# Truncated Coulomb kernels for clusters and slabs

**Result.** A Coulomb kernel that is cut off in real space gives, in a periodic cell, the electrostatic energy of a density without its unwanted images. Two cutoffs are treated.

*Cluster (0D).* Cut $1/r$ at the radius $R_c$:
$$v(\mathbf G)=\frac{4\pi}{G^2}\,(1-\cos GR_c),\qquad v(0)=2\pi R_c^2 .$$
If the density lies in a ball of diameter $D$ and the shortest nonzero lattice vector has length $L$, all images drop out for $D\le R_c\le L-D$.

*Slab (2D).* Cut $1/r$ at $|z|=z_c=c/2$, where $c$ is the cell height along the normal $z$:
$$v(\mathbf G)=\frac{4\pi}{G^2}\left[1-e^{-gz_c}\cos(hz_c)\right],\qquad \mathbf G=(\mathbf g,h),\quad g=|\mathbf g| .$$
If the density has thickness $d\le c/2$ and the cell is neutral, the images along $z$ drop out. The lateral images remain.

**Conventions.** The kernel is $1/r$, and energies carry the factor $k=1/(4\pi\varepsilon_0)$. Transforms are $f(\mathbf G)=\int f(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r$. The cell volume is $\Omega$, and $\mathbf R$ runs over the direct lattice. For a cluster, $\rho$ is one copy of the charge density, and its integral runs over all space. For a slab, $\rho$ is laterally periodic, and its integral runs over one lateral cell and all $z$. Densities are real, bounded and of finite extent (along $z$ for the slab), with nuclei represented by smeared charges.

## Problem 1. What a reciprocal sum computes

Let $v_T(\mathbf r)$ be an even kernel with $\int|v_T|\,d^3r<\infty$. Show that
$$U_T\equiv\frac{k}{2\Omega}\sum_{\mathbf G}v_T(\mathbf G)\,|\rho(\mathbf G)|^2=\frac k2\sum_{\mathbf R}\iint\rho(\mathbf r)\,\rho(\mathbf r')\,v_T(\mathbf r-\mathbf r'+\mathbf R)\,d^3r\,d^3r' .$$

**Solution.** Fold the kernel into the cell:
$$w(\mathbf r)=\sum_{\mathbf R}v_T(\mathbf r+\mathbf R).$$
The integral of $|w|$ over one cell is at most $\int|v_T|\,d^3r$, so $w$ is integrable there. The cells tile space, so the Fourier coefficients of $w$ are
$$\frac1\Omega\int_\Omega w\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r=\frac{v_T(\mathbf G)}{\Omega}.$$

The periodic function $\phi(\mathbf r)=\int w(\mathbf r-\mathbf r')\rho(\mathbf r')\,d^3r'$ is a convolution, so its coefficients are $v_T(\mathbf G)\rho(\mathbf G)/\Omega$. It is bounded, because $w$ is integrable over a cell and $\rho$ is bounded with finite extent.

The periodic repetition of $\rho$ has coefficients $\rho(\mathbf G)/\Omega$. Parseval's theorem gives
$$\int\rho\,\phi\,d^3r=\Omega\sum_{\mathbf G}\frac{\rho(\mathbf G)^*}{\Omega}\,\frac{v_T(\mathbf G)\rho(\mathbf G)}{\Omega}=\frac1\Omega\sum_{\mathbf G}v_T(\mathbf G)|\rho(\mathbf G)|^2 .$$
Multiplication by $k/2$ and insertion of the definition of $w$ give the claim.

The same identity holds for the interaction of two densities. It follows from $U_T[\rho_1+\rho_2]-U_T[\rho_1]-U_T[\rho_2]$.

## Problem 2. Transform of the spherical cutoff

Let $v_T(\mathbf r)=1/r$ for $r<R_c$ and zero beyond. Show that
$$v_T(\mathbf G)=\frac{4\pi}{G^2}(1-\cos GR_c),\qquad v_T(0)=2\pi R_c^2 .$$

**Solution.** The average of $e^{-i\mathbf G\cdot\mathbf r}$ over directions is $\sin(Gr)/(Gr)$. Hence
$$v_T(\mathbf G)=\int_0^{R_c}4\pi r^2\,\frac1r\,\frac{\sin Gr}{Gr}\,dr=\frac{4\pi}{G}\int_0^{R_c}\sin(Gr)\,dr=\frac{4\pi}{G^2}(1-\cos GR_c).$$
At $G=0$ the integral is $\int_0^{R_c}4\pi r\,dr=2\pi R_c^2$. The expansion $1-\cos GR_c=G^2R_c^2/2+\dots$ gives the same limit, so the kernel is continuous at the origin.

The value $v_T(0)$ multiplies $|\rho(0)|^2=q^2$, where $q$ is the total charge. An ion therefore has a definite energy without a compensating background.

## Problem 3. The window for the cutoff radius

Let $\rho$ lie in a ball $B$ of diameter $D$. Show that for
$$D\le R_c\le L-D$$
the sum $U_T$ with the kernel of Problem 2 equals the energy of the isolated density,
$$U_{\rm iso}=\frac k2\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' ,$$
and that such an $R_c$ exists if and only if $L\ge2D$.

**Solution.** The kernel of Problem 2 is integrable, so Problem 1 applies. Take its terms by lattice vector.

*Home term, $\mathbf R=0$.* Two points of $B$ are at most $D\le R_c$ apart. The kernel is then $1/|\mathbf r-\mathbf r'|$, except possibly for pairs at the distance $R_c$. Those pairs have measure zero and do not contribute.

*Image terms, $\mathbf R\ne0$.* The triangle inequality gives
$$|\mathbf r-\mathbf r'+\mathbf R|\ge|\mathbf R|-|\mathbf r-\mathbf r'|\ge L-D\ge R_c ,$$
where the kernel vanishes.

What is left is $U_{\rm iso}$. The same two estimates hold for each fixed $\mathbf r$ in $B$, so the potential is also the isolated one at every point of $B$.

The interval from $D$ to $L-D$ is nonempty if and only if $L\ge2D$. Its midpoint is $R_c=L/2$, which is therefore a valid choice whenever a valid choice exists.

## Problem 4. Transform of the slab cutoff

Let $v_T(\mathbf r)=1/r$ for $|z|<z_c$ and zero beyond. Show that for $g>0$
$$v_T(\mathbf g,h)=\frac{4\pi}{g^2+h^2}\left\{1+e^{-gz_c}\left[\frac hg\sin(hz_c)-\cos(hz_c)\right]\right\},$$
and that the sine term vanishes at $z_c=c/2$ for the reciprocal vectors of the cell.

**Solution.** Transform $1/r$ in the plane first, in the sense of distributions, and call the result $u_g(z)$. The equation $-\nabla^2(1/r)=4\pi\delta(\mathbf r)$ becomes
$$\left(g^2-\frac{d^2}{dz^2}\right)u_g(z)=4\pi\,\delta(z).$$
The solution that decays on both sides is
$$u_g(z)=\frac{2\pi}{g}\,e^{-g|z|},$$
since its slope jumps by $-4\pi$ at $z=0$.

The cutoff restricts the remaining integral to $|z|<z_c$:
$$v_T(\mathbf g,h)=\frac{4\pi}{g}\int_0^{z_c}e^{-gz}\cos(hz)\,dz .$$
An antiderivative of the integrand is $e^{-gz}\,[h\sin(hz)-g\cos(hz)]/(g^2+h^2)$. Its values at the two limits give
$$v_T(\mathbf g,h)=\frac{4\pi}{g}\,\frac{g+e^{-gz_c}[h\sin(hz_c)-g\cos(hz_c)]}{g^2+h^2},$$
which is the stated formula.

For the cell, $h=2\pi n/c$ with integer $n$. At $z_c=c/2$ this makes $hz_c=\pi n$, so $\sin(hz_c)=0$ and $\cos(hz_c)=(-1)^n$. The short form in the opening result follows.

## Problem 5. The slab without its vertical images

Let a laterally periodic, neutral density have thickness $d\le c/2$, and let $A$ be the lateral cell area, so that $\Omega=Ac$. Show that the slab kernel with $z_c=c/2$ gives the energy per lateral cell of the single slab. Find the kernel at $g=0$.

**Solution.** Write $\rho_{\mathbf g}(z)=\int_A\rho\,e^{-i\mathbf g\cdot\mathbf s}\,d^2s$, with $\mathbf s$ the position in the plane. By Problem 4 the lateral component $\mathbf g$ of the density produces a potential through $u_g$. The single slab therefore has the energy
$$U_{\rm slab}=\frac{k}{2A}\sum_{\mathbf g}\iint\rho_{\mathbf g}(z)^*\,u_g(z-z')\,\rho_{\mathbf g}(z')\,dz\,dz' .$$

*The component $g=0$.* For small $g$,
$$u_g(z)=\frac{2\pi}{g}-2\pi|z|+\dots$$
The constant $2\pi/g$ multiplies the square of the total charge, which is zero. This leaves $u_0(z)=-2\pi|z|$, which solves $-u_0''=4\pi\delta(z)$. Its transform over $|z|<c/2$ is, for $h\ne0$,
$$v_T(0,h)=-4\pi\int_0^{c/2}z\cos(hz)\,dz=\frac{4\pi}{h^2}\left[1-\cos(hc/2)\right],$$
because $\sin(hc/2)=0$. This is the general slab formula at $g=0$. At $h=0$ the integral is $v_T(0,0)=-2\pi z_c^2$, and this value multiplies the vanishing total charge.

*Folding along $z$.* Restrict $u_g$ to $|z|\le c/2$ and repeat it with period $c$. The copies tile the line. All separations within the density obey $|z-z'|\le d\le c/2$, so the repeated function equals $u_g(z-z')$ there. It is continuous and piecewise smooth, so its Fourier series converges absolutely, with coefficients $v_T(\mathbf g,h)/c$. Insertion of the series gives
$$U_{\rm slab}=\frac{k}{2Ac}\sum_{\mathbf g,h}v_T(\mathbf g,h)\,|\rho(\mathbf g,h)|^2 ,$$
which is the sum over the cell with the slab kernel.

The function $u_g$ is the lateral transform of $1/r$ without any lateral cutoff. The interaction between lateral images is therefore still contained in $U_{\rm slab}$.

## Problem 6. Two charged sheets

Two parallel sheets carry the surface charges $+\sigma$ and $-\sigma$ at a separation $s\le c/2$. Show that the slab kernel gives the capacitor energy per area $2\pi k\sigma^2s$. Find what it gives for $c/2<s<c$.

**Solution.** Only $g=0$ contributes. The absolutely convergent series of Problem 5 also admits sheets. With $|\rho(0,h)|^2=4\sigma^2A^2\sin^2(hs/2)$ and $h=2\pi n/c$, the factor $1-(-1)^n$ keeps odd $n$, and
$$\frac UA=\frac{8kc\,\sigma^2}{\pi}\sum_{n=1,3,5,\dots}\frac{\sin^2(\pi ns/c)}{n^2}.$$
The Fourier series of a triangular wave,
$$\sum_{n\ \rm odd}\frac{\cos nx}{n^2}=\frac{\pi^2}{8}-\frac{\pi x}{4}\qquad(0\le x\le\pi),$$
is used with $x=2\pi s/c$ and $\sin^2(nx/2)=(1-\cos nx)/2$. The sum becomes $\pi^2s/(4c)$, so $U/A=2\pi k\sigma^2s$.

The condition $x\le\pi$ is the condition $s\le c/2$. For $c/2<s<c$ the sum is unchanged under $s\to c-s$, and the result is $2\pi k\sigma^2(c-s)$. The positive sheet then interacts with the nearer image of the negative one.

## Problem 7. A compact test density

A charge $q$ has the density
$$\rho(r)=\frac{105\,q}{32\pi a^3}\left(1-\frac{r^2}{a^2}\right)^2\quad(r<a),\qquad\rho=0\quad(r\ge a).$$
Show that
$$\rho(\mathbf G)=q\,F(Ga),\qquad F(x)=\frac{105\,j_3(x)}{x^3},\qquad U_{\rm iso}=\kappa\,\frac{kq^2}{a},$$
with the spherical Bessel function $j_3$ and $\kappa=$ 0.81585.

**Solution.** The angular average of Problem 2 and the scaled radius $t=r/a$ give
$$F(x)=\frac{105}{8x}\int_0^1t(1-t^2)^2\sin(xt)\,dt .$$
Since $t(1-t^2)^2=-\tfrac16\,\tfrac{d}{dt}(1-t^2)^3$, integration by parts turns the integral into $\tfrac x6\int_0^1(1-t^2)^3\cos(xt)\,dt$. Poisson's integral for the Bessel function reads
$$j_3(x)=\frac{x^3}{48}\int_0^1(1-t^2)^3\cos(xt)\,dt ,$$
so the integral equals $8j_3(x)/x^2$, and $F$ has the stated form.

For the energy, the charge within the scaled radius $t\le1$ is
$$Q(t)=\frac{105\,q}{8}\int_0^t y^2(1-y^2)^2\,dy=\frac q8\,(35t^3-42t^5+15t^7),$$
with $Q(1)=q$. The field is $kQ/r^2$, and its energy is $\tfrac k2\int_0^\infty Q^2r^{-2}\,dr$. The region outside the ball contributes $kq^2/(2a)$. Together,
$$\kappa=\frac12\left[1+\int_0^1\frac{(35t^3-42t^5+15t^7)^2}{64\,t^2}\,dt\right],$$
which has the value given above.

## Problem 8. The ionised Si₂₉H₃₆ cluster

One electron is removed from a Si₂₉H₃₆ cluster. The whole charge density of the ion is modelled as lying in a ball of assumed diameter $D=$ 1.6 nm. The charge left by the electron is assumed to have the profile of Problem 7, with $q=e$, $a=D/2$ and the same centre. The cell is a cube of edge $L=$ 3.4 nm. Choose the kernel and its cutoff, and find the electrostatic self-energy of the added charge.

**Answer.** The spherical kernel with $R_c=L/2=$ 1.70 nm is valid, and the self-energy of the model charge is 1.468 eV.

**Solution.** *Cutoff.* Problem 3 requires $L\ge2D=$ 3.20 nm, which the cell satisfies. The window for $R_c$ runs from 1.6 nm to 1.80 nm and contains $L/2$. The neutral cluster and the added charge lie in the same ball, so their mutual interaction is free of images for the same $R_c$.

*Reciprocal sum.* For the cube, $G=2\pi\sqrt m/L$ with $m=n_x^2+n_y^2+n_z^2$. Let $N_m$ be the number of integer triples with that $m$. The sum of Problem 1 becomes
$$U_T=\frac{ke^2}{2L}\left[2\pi\frac{R_c^2}{L^2}+\sum_{m\ge1}\frac{N_m}{\pi m}\left(1-\cos\frac{2\pi\sqrt m\,R_c}{L}\right)F^2\!\left(\frac{2\pi a\sqrt m}{L}\right)\right].$$
It is evaluated with all terms up to $\sqrt m=8$. For comparison, the periodic kernel $4\pi/G^2$ with its $G=0$ term set to zero is summed over the same vectors. This choice corresponds to a uniform compensating background.

| Evaluation | Self-energy (eV) |
|---|---|
| Isolated charge, $\kappa ke^2/a$ | 1.468 |
| Spherical kernel, $R_c=$ 1.70 nm | 1.468 |
| Spherical kernel, $R_c=$ 3 nm | 1.659 |
| Periodic kernel, $G=0$ term zero | 0.8840 |

The first two rows differ by a relative 7 × 10⁻⁶. In the third row $R_c$ exceeds $L-D$. Pairs from neighbouring cells then enter, and they raise the energy because the model charge has one sign. The periodic kernel gives an energy that is 0.584 eV too low for this model charge.

The self-energy from the spherical kernel is compared with that of the isolated charge as $R_c$ varies, with $D=$ 1.6 nm and $L=$ 3.4 nm held fixed. The two agree in the window $D\le R_c\le L-D$, and the curve leaves the isolated value only gradually on either side. At small $R_c$ the energy is too low because pairs within the charge are cut off, and at large $R_c$ it is too high because pairs from neighbouring cells enter.

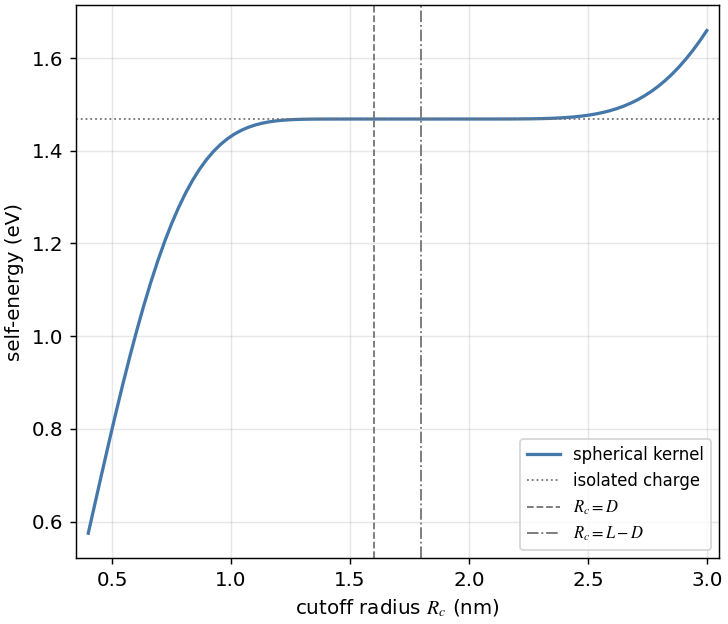

*Why the slab kernel does not serve the ion.* In the same cube, $z_c=L/2$ exceeds $D$, so the slab kernel keeps the full interaction with every lateral image. The images are disjoint spherical charges, and each pair interacts as two point charges. Half of each pair energy belongs to the cell, so the four nearest images alone add
$$\frac{2ke^2}{L},$$
which is 0.847 eV per cell.

The full lateral sum diverges. The images at $L(n_x,n_y)$ with $\max(|n_x|,|n_y|)=p$ number $8p$, and none is farther away than $\sqrt2\,pL$. Each square ring thus adds at least $2\sqrt2\,ke^2/L$, however large $p$ is. Dropping the divergent constant at $g=0$ would give a finite number, but not the energy of the isolated ion. The spherical kernel removes the images in all three directions and keeps the net charge.